\section*{Question}

\textbf{Where do the translational cell and the ``multiple of three'' rule of an $(n,m)$ nanotube come from?}

I roll a honeycomb sheet of carbon atoms into a tube along the chiral vector $\mathbf C=n\mathbf a_1+m\mathbf a_2$. I want the shortest translation along the axis and the number of hexagons in one period, and I do not see why the answer should contain $\gcd(2n+m,2m+n)$ rather than $\gcd(n,m)$. I also want to understand why zone folding makes $(9,0)$ metallic and gives $(10,0)$ a gap, when both are zigzag tubes with the same period. Can all this be derived once from the flat sheet and once from the symmetry of the tube itself, and what does each derivation assume?

\section*{Answer}

Let $a$ be the lattice constant of the sheet, and define
\begin{equation}
N=n^2+nm+m^2,\qquad d=\gcd(n,m),\qquad d_R=\gcd(2n+m,\,2m+n).
\end{equation}
The circumference $C$, the period $T$ and the number $q$ of hexagons in one period are
\begin{equation}\label{eq:result}
C=a\sqrt N,\qquad T=\frac{\sqrt3\,C}{d_R},\qquad q=\frac{2N}{d_R},
\end{equation}
and the cell contains $2q$ atoms. In the nearest-neighbour model defined below, the tube is metallic if and only if $n-m$ is a multiple of 3.

The first route finds a rectangle in the flat lattice and cuts the Brillouin zone of the sheet along lines. The second finds a screw operation of the tube, asks which power of it gives a translation, and classifies the states by the characters of the helical group. Both start from the following definitions, and neither uses a result of the other.

\subsection*{Common definitions}

\textbf{The sheet.} Take primitive vectors at $60^\circ$ to each other,
\begin{equation}
\mathbf a_1=a\,(1,0),\qquad \mathbf a_2=a\left(\tfrac12,\tfrac{\sqrt3}{2}\right).
\end{equation}
Atoms of type A sit at the lattice points $\mathbf R=r_1\mathbf a_1+r_2\mathbf a_2$, with integers $r_1,r_2$. Atoms of type B sit at $\mathbf R+\boldsymbol\tau$, where $\boldsymbol\tau=(\mathbf a_1+\mathbf a_2)/3$, and the hexagon centres at $\mathbf R+2\boldsymbol\tau$. A primitive cell has area $A_0=\sqrt3a^2/2$ and holds two atoms and one hexagon.

Let $n\ge m\ge0$ be integers with $N>1$. Write $\mathbf x\times\mathbf y$ for the scalar $x_1y_2-x_2y_1$ formed from Cartesian components. Since $\mathbf a_1\cdot\mathbf a_2=a^2/2$,
\begin{equation}\label{eq:products}
\mathbf C\cdot\mathbf R=\frac{a^2}{2}\left[(2n+m)r_1+(2m+n)r_2\right],\qquad
\mathbf C\times\mathbf R=(nr_2-mr_1)A_0 .
\end{equation}
Putting $\mathbf R=\mathbf C$ in the first formula gives $C^2=a^2N$.

\textbf{Rolling.} The point $\mathbf r$ of the sheet goes to the point of a cylinder of radius $C/2\pi$ with azimuth and height
\begin{equation}\label{eq:roll}
\phi=2\pi\,\frac{\mathbf C\cdot\mathbf r}{C^2},\qquad z=\frac{\mathbf C\times\mathbf r}{C}.
\end{equation}
Points that differ by a multiple of $\mathbf C$ become the same point. A shift of the sheet becomes a rotation about the axis combined with a translation along it, and every such motion unrolls to a shift.

A shift that maps the honeycomb onto itself is a lattice vector. Otherwise it would take the A atom at the origin to a B site, and it would then take the B atom at $\boldsymbol\tau$ to a hexagon centre, where there is no atom. The translations of the tube are therefore to be sought among the lattice vectors.

\textbf{The electrons.} Take independent electrons, one orthonormal orbital and one electron per atom, zero on-site energy, and a hopping element $-\gamma$, with $\gamma>0$, on every bond inherited from the sheet. The amplitudes obey
\begin{equation}\label{eq:tb}
\begin{aligned}
E\,c_B(\mathbf R)&=-\gamma\left[c_A(\mathbf R)+c_A(\mathbf R+\mathbf a_1)+c_A(\mathbf R+\mathbf a_2)\right],\\
E\,c_A(\mathbf R)&=-\gamma\left[c_B(\mathbf R)+c_B(\mathbf R-\mathbf a_1)+c_B(\mathbf R-\mathbf a_2)\right].
\end{aligned}
\end{equation}
Reversing the sign of all $c_B$ reverses $E$, so the spectrum is symmetric about zero. With two spin states per level the negative-energy states are filled. I call the tube metallic when its bands reach $E=0$.

\textbf{A lemma.} Both routes meet the function
\begin{equation}
f(\theta_1,\theta_2)=1+e^{i\theta_1}+e^{i\theta_2}.
\end{equation}
If $f=0$, then $|1+e^{i\theta_1}|=1$, which means $\cos\theta_1=-1/2$. The same holds for $\theta_2$, and the two sines must cancel. Hence $f$ vanishes if and only if
\begin{equation}\label{eq:zero}
(\theta_1,\theta_2)\equiv\pm\left(\frac{2\pi}{3},-\frac{2\pi}{3}\right)\pmod{2\pi}.
\end{equation}
Expanding about either zero, and using $2\cos(4\pi/3)=-1$, gives to second order
\begin{equation}\label{eq:cone}
|f|^2=\delta\theta_1^2+\delta\theta_2^2-\delta\theta_1\,\delta\theta_2 .
\end{equation}

\subsection*{Route 1: a rectangle in the sheet and zone folding}

\textbf{The period.} By \eqref{eq:roll}, a lattice vector $\mathbf T=t_1\mathbf a_1+t_2\mathbf a_2$ acts as a pure translation when its azimuth is a multiple of $2\pi$. Subtracting a multiple of $\mathbf C$, which changes nothing on the tube, makes that azimuth zero. So we need $\mathbf C\cdot\mathbf T=0$, or
\begin{equation}\label{eq:dioph}
(2n+m)\,t_1+(2m+n)\,t_2=0 .
\end{equation}
The greatest common divisor of the two coefficients is $d_R$, and this is how it enters the problem. After division by $d_R$ the coefficients are coprime, so $t_1$ must be a multiple of $(2m+n)/d_R$ and $t_2$ the opposite multiple of $(2n+m)/d_R$. The shortest solution pointing along $+z$ is
\begin{equation}\label{eq:t}
t_1=-\frac{2m+n}{d_R},\qquad t_2=\frac{2n+m}{d_R},\qquad \gcd(t_1,t_2)=1 .
\end{equation}
Its squared length is $a^2(t_1^2+t_1t_2+t_2^2)$, that is,
\begin{equation}
T^2=\frac{a^2}{d_R^2}\left[(2m+n)^2-(2m+n)(2n+m)+(2n+m)^2\right]=\frac{3a^2N}{d_R^2}.
\end{equation}
Thus $T=\sqrt3\,C/d_R$.

\textbf{The number of hexagons.} One period of the tube unrolls to the rectangle spanned by $\mathbf C$ and $\mathbf T$. Both are lattice vectors, so the number of primitive cells in it is the ratio of the areas:
\begin{equation}\label{eq:q}
q=\frac{\mathbf C\times\mathbf T}{A_0}=nt_2-mt_1=\frac{n(2n+m)+m(2m+n)}{d_R}=\frac{2N}{d_R}.
\end{equation}
This completes the first proof of \eqref{eq:result}.

\textbf{The bands of the sheet.} By Bloch's theorem we may put $c_{A,B}(\mathbf R)=c_{A,B}\,e^{i\mathbf k\cdot\mathbf R}$ in \eqref{eq:tb}. This gives $Ec_B=-\gamma fc_A$ and $Ec_A=-\gamma f^*c_B$, so
\begin{equation}\label{eq:sheet}
E_\pm(\mathbf k)=\pm\gamma\,\left|f(\mathbf k\cdot\mathbf a_1,\ \mathbf k\cdot\mathbf a_2)\right| .
\end{equation}
Define the reciprocal vectors by $\mathbf b_\alpha\cdot\mathbf a_\beta=2\pi\delta_{\alpha\beta}$. By \eqref{eq:zero}, the two bands touch at the zone corners
\begin{equation}
\mathbf K=\frac{\mathbf b_1-\mathbf b_2}{3},\qquad \mathbf K'=-\mathbf K,
\end{equation}
at their images under reciprocal lattice vectors, and nowhere else.

\textbf{The allowed lines.} On the tube, $\mathbf R$ and $\mathbf R+\mathbf C$ label the same atom. The amplitudes must agree there, which requires
\begin{equation}\label{eq:lines}
\mathbf k\cdot\mathbf C=2\pi\mu,\qquad \mu\ \text{an integer}.
\end{equation}
These are straight lines parallel to the tube axis, spaced by $2\pi/C$. To count them, introduce
\begin{equation}
\mathbf Q_1=\frac{t_2\mathbf b_1-t_1\mathbf b_2}{q},\qquad
\mathbf Q_2=\frac{-m\mathbf b_1+n\mathbf b_2}{q}.
\end{equation}
Equation \eqref{eq:q} gives $\mathbf Q_1\cdot\mathbf C=\mathbf Q_2\cdot\mathbf T=2\pi$, while $\mathbf Q_1\cdot\mathbf T=\mathbf Q_2\cdot\mathbf C=0$. An allowed wave vector with axial component $k$ is therefore
\begin{equation}
\mathbf k=\mu\,\mathbf Q_1+\frac{kT}{2\pi}\,\mathbf Q_2 .
\end{equation}
Because $t_1$ and $t_2$ are coprime, adding a reciprocal lattice vector can change $kT$ by any multiple of $2\pi$, so we may take $-\pi<kT\le\pi$. For the same reason $\mu\mathbf Q_1$ is a reciprocal lattice vector if and only if $q$ divides $\mu$. There remain $q$ inequivalent segments, $\mu=0,\dots,q-1$. Each carries two bands, making $2q$ bands for the $2q$ orbitals of the cell.

\textbf{The metallic condition.} The bands of the tube reach zero if and only if an allowed line passes through a touching point. Now
\begin{equation}\label{eq:KC}
\mathbf K\cdot\mathbf C=\frac{(\mathbf b_1-\mathbf b_2)\cdot(n\mathbf a_1+m\mathbf a_2)}{3}=2\pi\,\frac{n-m}{3}.
\end{equation}
Replacing $\mathbf K$ by $\mathbf K'$ reverses the sign, and adding a reciprocal lattice vector adds a multiple of $2\pi$. So all the touching points lie on allowed lines when 3 divides $n-m$, and none does otherwise. In the second case $|f|$ is continuous and nonzero on finitely many closed segments, so it has a positive minimum and there is a gap.

Near $\mathbf K$, insert $\delta\theta_\alpha=\delta\mathbf k\cdot\mathbf a_\alpha$ in \eqref{eq:cone}. The result is $|f|^2=\tfrac34a^2|\delta\mathbf k|^2$ for every direction of $\delta\mathbf k$. In a metallic tube the bands therefore cross linearly, with
\begin{equation}\label{eq:slope}
\left|\frac{dE}{dk}\right|=\frac{\sqrt3}{2}\,a\gamma .
\end{equation}

\subsection*{Route 2: the helical group and its characters}

\textbf{The group.} Let $G$ be the group of motions of the tube produced by all lattice shifts. It is abelian, because rotations about an axis and translations along it commute. Any A atom is carried to any other by one and only one element of $G$, and the same is true of the B atoms and of the hexagons. Write
\begin{equation}
n=dn',\qquad m=dm',\qquad N=d^2N',
\end{equation}
so that $n'$ and $m'$ are coprime.

By \eqref{eq:products} and \eqref{eq:roll}, the element made from $\mathbf R$ raises the tube by $(n'r_2-m'r_1)\,dA_0/C$. The rise vanishes when $\mathbf R$ is a multiple of $\mathbf C'=\mathbf C/d$. These elements are the powers of a rotation $\mathcal R$ through $2\pi/d$, with $\mathcal R^d=1$. Thus $\gcd(n,m)$ is the order of the rotation axis.

B\'ezout's identity supplies integers $p_1,p_2$ with
\begin{equation}\label{eq:bezout}
n'p_2-m'p_1=1 .
\end{equation}
The vector $\mathbf H=p_1\mathbf a_1+p_2\mathbf a_2$ then gives the smallest positive rise. It acts as a screw operation $S$ whose rise $h$ and angle $\varphi$ are
\begin{equation}\label{eq:screw}
h=\frac{dA_0}{C}=\frac{\sqrt3\,a}{2\sqrt{N'}},\qquad
\varphi=2\pi\,\frac{\mathbf C\cdot\mathbf H}{C^2}=\frac{\pi w}{dN'},
\end{equation}
where
\begin{equation}
w=p_1u+p_2v,\qquad u=2n'+m',\qquad v=2m'+n' .
\end{equation}
Every element of $G$ has a rise $jh$ with integer $j$, and multiplying it by $S^{-j}$ leaves a power of $\mathcal R$. Each element thus has a unique form $S^j\mathcal R^\nu$ with $\nu=0,\dots,d-1$, and $G\cong\mathbb Z\times\mathbb Z_d$. The hexagon centres form rings of $d$, spaced by $h$, each ring turned by $\varphi$ relative to the one below.

\textbf{The first pure translation.} The element $S^j\mathcal R^\nu$ turns the tube through $j\varphi+2\pi\nu/d$. Some choice of $\nu$ makes this a multiple of $2\pi$ if and only if
\begin{equation}
\frac{j\varphi d}{2\pi}=\frac{jw}{2N'}
\end{equation}
is an integer. The smallest positive $j$ with this property is
\begin{equation}
s=\frac{2N'}{\gcd(2N',w)}.
\end{equation}
To evaluate the denominator, note that $n'u+m'v=2N'$, so that
\begin{equation}\label{eq:unimod}
\begin{pmatrix}2N'\\ w\end{pmatrix}
=\begin{pmatrix}n'&m'\\ p_1&p_2\end{pmatrix}
\begin{pmatrix}u\\ v\end{pmatrix}.
\end{equation}
By \eqref{eq:bezout} this matrix has determinant 1, so its inverse also has integer entries. Every common divisor of $u$ and $v$ then divides $2N'$ and $w$, and conversely. Hence $\gcd(2N',w)=\gcd(u,v)=d_R/d$, whichever solution of \eqref{eq:bezout} was chosen, and
\begin{equation}\label{eq:s}
s=\frac{2N'd}{d_R}=\frac{2N}{d\,d_R}.
\end{equation}
One period consists of $s$ rings, each of height $h$ and each with $d$ hexagons:
\begin{equation}
T=sh=\frac{\sqrt3\,a\,d\sqrt{N'}}{d_R}=\frac{\sqrt3\,C}{d_R},\qquad q=sd=\frac{2N}{d_R}.
\end{equation}
This is the second proof of \eqref{eq:result}. It also identifies $q$ as the index of the subgroup of pure translations in $G$.

\textbf{The spectrum.} The group maps bonds onto bonds, so it commutes with the Hamiltonian. Its irreducible unitary representations are the characters
\begin{equation}
\chi(S^j\mathcal R^\nu)=\exp\left[i\left(j\kappa+\frac{2\pi\ell\nu}{d}\right)\right],\qquad
-\pi<\kappa\le\pi,\quad \ell=0,\dots,d-1 .
\end{equation}
Label each atom by the element $g$ that carries a reference atom of its type to it. A Fourier transform in $j$ and $\nu$ decomposes any state into states with amplitudes $c_{A,B}\,\chi(g)$. The Hamiltonian thereby splits into one $2\times2$ block for each character.

To find the block we need the group elements that lead to the neighbours of an atom. Solving for the primitive vectors with \eqref{eq:bezout} gives
\begin{equation}
\mathbf a_1=p_2\mathbf C'-m'\mathbf H,\qquad \mathbf a_2=-p_1\mathbf C'+n'\mathbf H .
\end{equation}
The reference B atom is therefore bonded to the reference A atom and to its images under $S^{-m'}\mathcal R^{p_2}$ and $S^{n'}\mathcal R^{-p_1}$. The off-diagonal element of the block is $-\gamma$ times the sum of the three characters, and the eigenvalues are
\begin{equation}\label{eq:helical}
E_\pm(\ell,\kappa)=\pm\gamma\,|f(\theta_1,\theta_2)|,\qquad
\theta_1=\frac{2\pi\ell p_2}{d}-m'\kappa,\quad
\theta_2=-\frac{2\pi\ell p_1}{d}+n'\kappa .
\end{equation}

\textbf{The metallic condition.} In the combination $n\theta_1+m\theta_2$ the variable $\kappa$ cancels, and \eqref{eq:bezout} leaves
\begin{equation}
n\theta_1+m\theta_2=2\pi\ell .
\end{equation}
If a block has zero energy, \eqref{eq:zero} makes the left side equal to $\pm2\pi(n-m)/3$ modulo $2\pi$. So it is necessary that 3 divide $n-m$.

Conversely, suppose that it does, and choose
\begin{equation}\label{eq:choice}
\ell\equiv\frac{n-m}{3}\pmod d,\qquad \kappa\equiv\frac{2\pi}{3}(p_1-p_2)\pmod{2\pi}.
\end{equation}
Substitution in \eqref{eq:helical} gives, modulo $2\pi$,
\begin{equation}
\begin{aligned}
\theta_1&\equiv\frac{2\pi}{3}\left[(n'-m')p_2-m'(p_1-p_2)\right]=\frac{2\pi}{3},\\
\theta_2&\equiv\frac{2\pi}{3}\left[-(n'-m')p_1+n'(p_1-p_2)\right]=-\frac{2\pi}{3}.
\end{aligned}
\end{equation}
This character has zero energy, so the condition is also sufficient. When it is not met, the $d$ continuous periodic functions $E_+(\ell,\kappa)$ have no zero, and their positive minimum is half the gap.

At a crossing, \eqref{eq:cone} with $\delta\theta_1=-m'\delta\kappa$ and $\delta\theta_2=n'\delta\kappa$ gives $|f|^2=N'\delta\kappa^2$. The axial wave number is defined by equating the character of the primitive translation to $e^{ikT}$. At fixed $\ell$ this gives $s\,\delta\kappa=T\,\delta k$, or $\delta\kappa=h\,\delta k$. The slope is then $\gamma h\sqrt{N'}=\sqrt3\,a\gamma/2$, in agreement with \eqref{eq:slope}.

\subsection*{How the two divisors are related}

The number $d_R/d=\gcd(u,v)$ divides $2u-v=3n'$ and $2v-u=3m'$. Since $n'$ and $m'$ are coprime, it is 1 or 3. Modulo 3 we have $v\equiv-u\equiv n'-m'$, so
\begin{equation}
d_R=\begin{cases}3d&\text{if }3d\text{ divides }n-m,\\ d&\text{otherwise.}\end{cases}
\end{equation}
Every tube with $d_R=3d$ is thus metallic in the model. The converse is false: $(9,0)$ is metallic and has $d_R=d=9$.

The tube $(8,2)$ has $d=2$ and $d_R=6$. Route 1 gives $\mathbf T=-2\mathbf a_1+3\mathbf a_2$, so $T=\sqrt7\,a$ and $q=28$. In route 2 the choice $(p_1,p_2)=(3,1)$ gives $\varphi=11\pi/14$. The first multiple of this angle that a power of the twofold rotation can undo is the fourteenth, so $s=14$ and again $q=sd=28$.

\subsection*{The tubes $(9,0)$ and $(10,0)$}

For any zigzag tube $(n,0)$ we have $d=d_R=n$, and therefore
\begin{equation}
C=na,\qquad \mathbf T=-\mathbf a_1+2\mathbf a_2,\qquad T=\sqrt3\,a,\qquad q=2n .
\end{equation}
The period is independent of $n$ because $C$ and $d_R$ are both proportional to $n$.

In route 1, $\mathbf a_1=\mathbf C/n$ and $\mathbf a_2=(\mathbf a_1+\mathbf T)/2$, so $\theta_1=2\pi\mu/n$ and $\theta_2=\pi\mu/n+kT/2$. Then $|f|=|2\cos(\pi\mu/n)+e^{ikT/2}|$, and the bands are
\begin{equation}
E_\pm=\pm\gamma\sqrt{1+4\cos\frac{\pi\mu}{n}\cos\frac{kT}{2}+4\cos^2\frac{\pi\mu}{n}},\qquad \mu=0,\dots,2n-1 .
\end{equation}
The triangle inequality bounds $|f|$ from below by $\bigl|1-2|\cos(\pi\mu/n)|\bigr|$. The lines $\mu$ and $\mu+n$ have opposite cosines, and the bound is reached at $k=0$ on the one whose cosine is not positive. The gap is therefore
\begin{equation}\label{eq:gap}
E_g=2\gamma\,\min_\mu\left|1+2\cos\frac{\pi\mu}{n}\right| .
\end{equation}
On $0\le\mu\le n$ the expression between the bars decreases steadily and passes through zero at $\mu=2n/3$.

For $(9,0)$ this is the integer 6, and the bands cross at $k=0$ on the lines $\mu=6$ and $\mu=12$. The point $\mathbf K$ itself has $\mu=3$ and $kT=-2\pi$. Subtracting $\mathbf b_1$ moves it to $k=0$ and $\mu=-6$, which is equivalent to $\mu=12$.

For $(10,0)$ the zero falls between $\mu=6$ and $\mu=7$, where the moduli are 0.382 and 0.176. The line $\mu=7$ sets the gap, $E_g=0.351\,\gamma$.

In route 2, $n'=1$ and $m'=0$, and we can take $\mathbf H=\mathbf a_2$. The screw has $\varphi=\pi/n$ and $h=\sqrt3a/2$, so $s=2$. The phases are $\theta_1=2\pi\ell/n$ and $\theta_2=\kappa$. As $\kappa$ varies, $e^{i\kappa}$ can be turned to point against $1+e^{2\pi i\ell/n}$, which gives
\begin{equation}\label{eq:gap2}
E_g=2\gamma\,\min_\ell\Bigl|\,2\bigl|\cos(\pi\ell/n)\bigr|-1\Bigr| .
\end{equation}
For both tubes the minimum is reached at $\ell=3$, and it equals \eqref{eq:gap}.

The axial wave number $k$ is varied around zero in the figure, which shows the bands nearest $E=0$, on the line $\mu=6$ for $(9,0)$ and $\mu=7$ for $(10,0)$. The line of $(9,0)$ passes through a touching point, and its two branches $E=\pm2\gamma\sin(kT/4)$ cross linearly at $k=0$. The line of $(10,0)$ misses that point, so its bands turn back at $E=\pm0.176\,\gamma$ and leave a gap of $0.351\,\gamma$, although the period $T$ is the same.

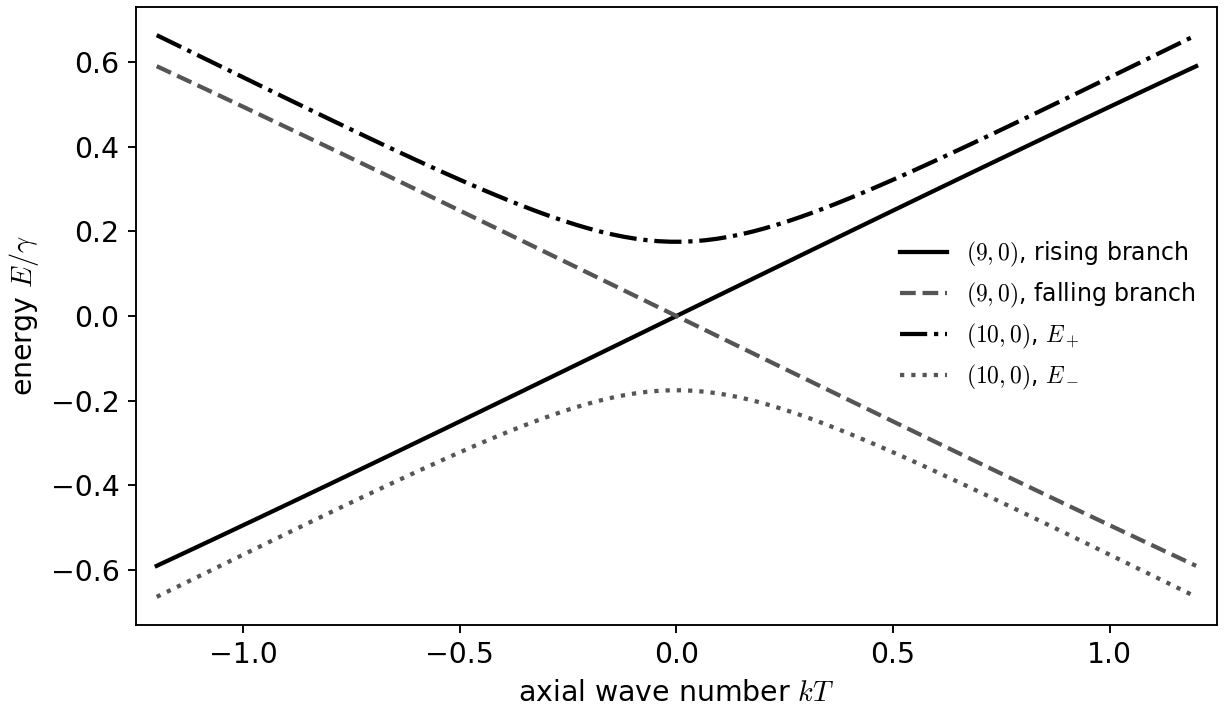

With the assumed model parameters $a=0.25$ nm and $\gamma=3$ eV, the two model tubes have the following properties.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $(9,0)$ & $(10,0)$\\
\hline
$d_R$ & 9 & 10\\
Diameter $C/\pi$ (nm) & 0.716 & 0.796\\
Period $T$ (nm) & 0.433 & 0.433\\
Hexagons per cell & 18 & 20\\
Atoms per cell & 36 & 40\\
Screw angle $\varphi$ & $\pi/9$ & $\pi/10$\\
Gap $E_g$ (eV) & 0 & 1.05\\
\hline
\end{tabular}
\end{center}

\subsection*{What each route assumes}

\textbf{Both routes} take an infinite tube made from a perfect honeycomb by the map \eqref{eq:roll}, with lengths measured on the cylinder surface. The formulas for $T$ and $q$ follow from this geometry without any premise about electrons. The metallic condition needs, in addition, independent electrons at half filling and the Hamiltonian \eqref{eq:tb}.

\textbf{Route 1} rests on the translations of the flat sheet. Its geometric step uses the hexagonal metric, which gives \eqref{eq:dioph} integer coefficients and hence a nonzero integer solution. Its electronic step is the premise of zone folding: the states of the tube are those states of the sheet that satisfy \eqref{eq:lines}, with unchanged energies. The argument from \eqref{eq:KC} uses a single property of the dispersion, namely that the bands meet the Fermi level at $\mathbf K$ and $\mathbf K'$ and nowhere else. The rule therefore holds in zone folding for any continuous sheet bands with that property.

\textbf{Route 2} rests on the screw $S$ and the rotation $\mathcal R$. It uses no reciprocal lattice of the sheet, and its reduction to $2\times2$ blocks needs one orbital per atom and a Hamiltonian that commutes with $G$, but no translational period. The period comes from the separate fact that $\varphi/\pi$ in \eqref{eq:screw} is rational. A uniform twist through an angle $\beta$ per unit length replaces $\varphi$ by $\varphi+\beta h$. The twisted tube keeps a group $\mathbb Z\times\mathbb Z_d$ and the reduction to blocks, while that group contains a pure translation if and only if $(\varphi+\beta h)/\pi$ is rational.

\textbf{Equal hopping on the three bonds} enters both routes through the zeros \eqref{eq:zero}, and the group $G$ does not enforce it, because no element of $G$ maps one bond direction onto another. In a zigzag tube the bond from B at $\mathbf R+\boldsymbol\tau$ to A at $\mathbf R+\mathbf a_2$ is $\mathbf T/3$ and lies along the axis. Give it a hopping element $-\gamma'$, with $\gamma'>0$, and keep $-\gamma$ on the other two. The energies become $\pm|\gamma(1+e^{2\pi i\ell/n})+\gamma'e^{i\kappa}|$, and \eqref{eq:gap2} turns into
\begin{equation}
E_g=2\min_\ell\Bigl|\,2\gamma\bigl|\cos(\pi\ell/n)\bigr|-\gamma'\Bigr| .
\end{equation}
For $(9,0)$ with $|\gamma'-\gamma|<\gamma/4$ the minimum stays at $\ell=3$, so $E_g=2|\gamma'-\gamma|$. An assumed ratio $\gamma'/\gamma=0.98$ gives this model a gap of 0.12 eV, with $G$, $T$ and $q$ unchanged. The cell is thus fixed by the geometry, while within the range $|\gamma'-\gamma|<\gamma/4$ the crossing in $(9,0)$ also requires $\gamma'=\gamma$.